## Where must electron density sit to hold two nuclei together?

I have read that the space around a diatomic molecule can be divided into Berlin's "binding" and "antibinding" regions. How does this division follow from the Schrödinger equation? What shape does the dividing surface have for equal and for unequal nuclear charges? And how does it distinguish the $\sigma_g$ state of $\mathrm{H_2^+}$ from the $\sigma_u$ state in numbers?

---

## Answer

The force between the nuclei is their Coulomb repulsion minus an integral of the electron density times a geometric weight. The sign of that weight defines the two regions.

### Premises and conventions

Atomic units are used: lengths are in bohr, energies in hartree and forces in hartree/bohr.

**Geometry.** The nuclei are clamped point charges $Z_A\ge Z_B>0$, with A at $z=-a$ and B at $z=+a$ on the $z$ axis. Their separation is $R=2a$. A point at distance $s$ from the axis lies at the distances

$$r_A=\sqrt{s^2+(z+a)^2},\qquad r_B=\sqrt{s^2+(z-a)^2}$$

from them. The angles $\theta_A$ and $\theta_B$ are the interior angles, at A and at B, of the triangle formed by the nuclei and the point. Each is therefore measured from the direction toward the other nucleus:

$$\cos\theta_A=\frac{z+a}{r_A},\qquad \cos\theta_B=\frac{a-z}{r_B}.$$

**Hamiltonian.** The $N$ electrons are nonrelativistic and there is no external field. With the nuclear repulsion included,

$$H=\sum_{i}\left(-\frac12\nabla_i^2-\frac{Z_A}{r_{Ai}}-\frac{Z_B}{r_{Bi}}\right)+\sum_{i<j}\frac1{r_{ij}}+\frac{Z_AZ_B}{R}.$$

**State.** $\Psi$ is a normalized bound eigenfunction, $H\Psi=E(R)\Psi$, that is differentiable in $R$. Its electron number density $\rho(\mathbf r)\ge0$ is taken to be bounded and integrates to $N$.

**Sign.** The internuclear force is $F=-dE/dR$, so positive $F$ drives the nuclei apart.

### 1. The force as an expectation value

Differentiate $E=\langle\Psi|H|\Psi\rangle$ with the electron coordinates held fixed:

$$\frac{dE}{dR}=\langle\Psi|\partial_RH|\Psi\rangle+\langle\partial_R\Psi|H|\Psi\rangle+\langle\Psi|H|\partial_R\Psi\rangle .$$

Since $H$ is Hermitian and $\Psi$ is an eigenfunction, the last two terms add up to $E\,\partial_R\langle\Psi|\Psi\rangle$, which vanishes by normalization. This leaves the Hellmann–Feynman theorem,

$$F=-\langle\Psi|\partial_RH|\Psi\rangle. \tag{1}$$

### 2. Reduction to the density

The kinetic energy and the electron–electron repulsion do not contain $R$. In the remaining terms each nucleus moves by half the change in $R$, so

$$\frac{\partial r_A}{\partial R}=\frac{z+a}{2r_A}=\frac{\cos\theta_A}{2},\qquad \frac{\partial r_B}{\partial R}=\frac{a-z}{2r_B}=\frac{\cos\theta_B}{2}.$$

The chain rule then gives

$$\partial_RH=-\frac{Z_AZ_B}{R^2}+\frac12\sum_i f(\mathbf r_i),$$

with the weight

$$f=f_A+f_B,\qquad f_A=\frac{Z_A\cos\theta_A}{r_A^2},\qquad f_B=\frac{Z_B\cos\theta_B}{r_B^2}. \tag{2}$$

By the definition of the density, the expectation value of $\sum_i f(\mathbf r_i)$ is $\int f\rho\,dV$. The integral converges at each nucleus, because the volume element cancels the inverse square of the distance and $\rho$ is bounded. Equation (1) becomes

$$\boxed{F=\frac{Z_AZ_B}{R^2}-\frac12\int f\rho\,dV} \tag{3}$$

### 3. What the weight means

By Coulomb's law, $f_A$ is the axial force with which an electron at $\mathbf r$ pulls A toward B. Likewise $f_B$ is its pull on B toward A. Thus $f/2$ is the mean inward pull on the two nuclei.

Now shift both nuclei along $z$ by the same distance $\delta$. The energy does not change, while $\partial r_A/\partial\delta=-\cos\theta_A$ and $\partial r_B/\partial\delta=\cos\theta_B$. The argument of step 1, applied to $\delta$, gives

$$\int f_A\,\rho\,dV=\int f_B\,\rho\,dV .$$

The whole electron cloud therefore pulls equally on the two nuclei, and any combination $wf_A+(1-w)f_B$ could replace $f/2$ in (3) without changing $F$. The zero surface of the weight does depend on $w$: for $w=1$ it is the plane $z=-a$. Berlin's regions belong to the symmetric convention $w=1/2$, which holds the midpoint of the bond fixed.

### 4. The two regions

Because $\rho\ge0$, the sign of each contribution to the integral in (3) is set by $f$, whatever the state. Density in the **binding region**, $f>0$, draws the nuclei together. Density in the **antibinding region**, $f<0$, draws them apart. Define the non-negative quantities

$$P_+=\frac12\int_{f>0}f\rho\,dV,\qquad P_-=-\frac12\int_{f<0}f\rho\,dV .$$

Then

$$F=\frac{Z_AZ_B}{R^2}-P_++P_-. \tag{4}$$

At an equilibrium separation $F=0$, so $P_+$ must balance the nuclear repulsion and $P_-$ together.

### 5. The dividing surface

In the slab $|z|\le a$ neither cosine is negative and they do not vanish together. The slab is therefore binding at every distance from the axis.

For $|z|>a$ the terms $f_A$ and $f_B$ have opposite signs. The condition $f=0$ reads $Z_A(z+a)/r_A^3=Z_B(z-a)/r_B^3$, or

$$\frac{r_A^2}{r_B^2}=k(z),\qquad k(z)=\left[\frac{Z_A(z+a)}{Z_B(z-a)}\right]^{2/3}.$$

This equation is linear in $s^2$. Its solution is the surface of revolution $s=s_0(z)$, where

$$s_0^2=\frac{(z+a)^2-k\,(z-a)^2}{k-1}. \tag{5}$$

Behind B, meaning $z>a$, we have $k>1$. There $f<0$ is equivalent to $r_A^2>kr_B^2$, and hence to $s^2<s_0^2$. The numerator of (5) is positive when

$$\frac{z+a}{z-a}>\sqrt{\frac{Z_A}{Z_B}}, \tag{6}$$

so (6) selects the planes behind B that contain antibinding points.

**Near the nuclei.** As $z\to a$ from above, $k\to\infty$ and $s_0^2\simeq R^2/k$. As $z\to-a$ from below, $k\to0$ and $s_0^2\simeq kR^2$. Inserting $k$ gives, respectively,

$$z-a\simeq\frac{Z_A\,s_0^3}{Z_BR^2},\qquad -(z+a)\simeq\frac{Z_B\,s_0^3}{Z_AR^2}.$$

For any pair of charges, one sheet of the surface thus runs into each nucleus and meets the axis there at a right angle.

**Equal charges.** Condition (6) holds for every $z>a$, so the antibinding region behind B extends to infinity. The region behind A is its mirror image.

To find the asymptotic shape, let $r$ and $\theta$ be polar coordinates about the midpoint, with $\theta$ measured from the $+z$ axis. Put $g(z)=z/(s^2+z^2)^{3/2}$, so that $f=Z_Ag(z+a)-Z_Bg(z-a)$. Since $\partial_zg=(1-3\cos^2\theta)/r^3$, Taylor expansion in $a$ gives

$$f=(Z_A-Z_B)\frac{\cos\theta}{r^2}+(Z_A+Z_B)\,a\,\frac{1-3\cos^2\theta}{r^3}+O(r^{-4}).$$

For equal charges the first term vanishes, and the two sheets tend to the cones

$$\cos^2\theta=\frac13 .$$

Their half-angle is 54.7°, and their interiors are antibinding at large $r$.

**Unequal charges.** For $Z_A>Z_B$, condition (6) restricts $z$ to

$$0<z-a<d,\qquad d=\frac{R}{\sqrt{Z_A/Z_B}-1}.$$

On this interval $k-1>(Z_A/Z_B)^{2/3}-1>0$, so $s_0$ stays finite, and it vanishes at both ends. The surface therefore **closes behind the smaller charge**. It encloses an antibinding lobe of length $d$, beyond which the space is binding again.

How much of the antibinding region behind B survives when the charges differ? The plot shows the radius $s_0$ from (5), in units of $R$, for $Z_A/Z_B=1$, 2 and 4, with the antibinding points lying below each curve. For equal charges the surface opens out toward the cone, whereas for the ratio 2 it closes at $d=2.41\,R$ and for the ratio 4 it encloses a narrower lobe that ends at $d=R$.

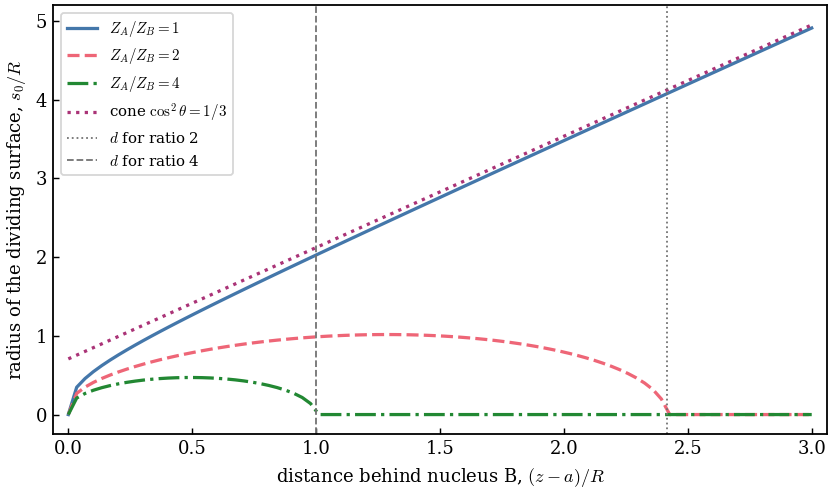

Behind A, $k$ rises from 0 at the nucleus to 1 at

$$z_\infty=-a\,\frac{Z_A+Z_B}{Z_A-Z_B},$$

where $s_0$ diverges by (5). The sheet through the larger charge is thus open and approaches the plane $z=z_\infty$. For $z\le z_\infty$ we have both $Z_A|z+a|\ge Z_B|z-a|$ and $r_A<r_B$, so this half-space is antibinding.

### 6. Illustration: the lowest σg and σu states of H₂⁺

Set $Z_A=Z_B=1$ and $N=1$. Use the spheroidal coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$, with azimuth $\phi$. Then

$$r_A=a(\xi+\eta),\quad r_B=a(\xi-\eta),\quad z=a\xi\eta,\quad dV=a^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi .$$

The weight (2) becomes

$$f=\frac1{a^2}\left[\frac{1+\xi\eta}{(\xi+\eta)^3}+\frac{1-\xi\eta}{(\xi-\eta)^3}\right]=\frac{2\xi\,(\xi^2+3\eta^2-3\xi^2\eta^2-\eta^4)}{a^2(\xi^2-\eta^2)^3}.$$

The numerator is a quadratic in $\eta^2$ with one positive root. The binding region is $|\eta|<\eta_0(\xi)$, where

$$\eta_0^2=\frac{2\xi^2}{3(\xi^2-1)+\sqrt{9(\xi^2-1)^2+4\xi^2}} .$$

A $\sigma$ state does not depend on $\phi$, and for such a function

$$\nabla^2=\frac{\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta}{a^2(\xi^2-\eta^2)},\qquad \frac1{r_A}+\frac1{r_B}=\frac{2\xi}{a(\xi^2-\eta^2)}.$$

Put $\Psi=X(\xi)Y(\eta)$ and $p^2=-\tfrac12R^2(E-1/R)$. After multiplication by $2a^2(\xi^2-\eta^2)$, the Schrödinger equation separates with a constant $\lambda$:

$$\left[-\frac{d}{d\xi}(\xi^2-1)\frac{d}{d\xi}-2R\xi+p^2\xi^2\right]X=\lambda X,$$

$$\left[-\frac{d}{d\eta}(1-\eta^2)\frac{d}{d\eta}-p^2\eta^2\right]Y=-\lambda Y .$$

Inversion through the midpoint reverses $\eta$, so even $Y$ gives $\sigma_g$ and odd $Y$ gives $\sigma_u$.

Solve these equations by the Rayleigh–Ritz method in an assumed finite basis:

- For $X$, take the eight functions $e^{-t/2}L_n(t)$ with $t=3(\xi-1)$ and $n=0,\dots,7$, where $L_n$ are the Laguerre polynomials.
- For $Y$, take the four lowest Legendre polynomials of the required parity.

The requirement that the lowest eigenvalues of the two operators sum to zero fixes $p$, and hence $E$. The corresponding eigenvectors give $\rho\propto X^2Y^2$, which is normalized to one electron and integrated over each region.

Step 1 assumed an eigenfunction, so the finite-basis density is checked against an independent value of the force. That value is $-dE/dR$ from a central difference of the energies at $R\pm\Delta R$, with $\Delta R$ = 0.001 bohr.

At $R$ = 2 bohr the results, in atomic units, are:

| Quantity | $\sigma_g$ | $\sigma_u$ |
|---|---|---|
| Energy $E$ | -0.6026 | -0.1675 |
| Fraction of the electron in the binding region | 0.723 | 0.356 |
| Nuclear repulsion $1/R^2$ | 0.2500 | 0.2500 |
| Binding pull $P_+$ | 0.4944 | 0.2598 |
| Antibinding pull $P_-$ | 0.2441 | 0.3280 |
| Force $F$ from (4) | -0.0003 | 0.3182 |
| Force $-dE/dR$ from the energies | -0.0003 | 0.3182 |

For both states the two values of the force agree to within 0.0001 hartree/bohr.

The weight $f$ and the dividing surface are the same for both states, so the difference between their forces comes from $\rho$. In $\sigma_g$ the net inward pull $P_+-P_-$ is 0.2503 hartree/bohr, which cancels the nuclear repulsion to better than one percent. In $\sigma_u$ the antibinding pull exceeds the binding pull by 0.0682 hartree/bohr, so the electron adds to the nuclear repulsion and the nuclei are driven apart with a force of 0.3182 hartree/bohr.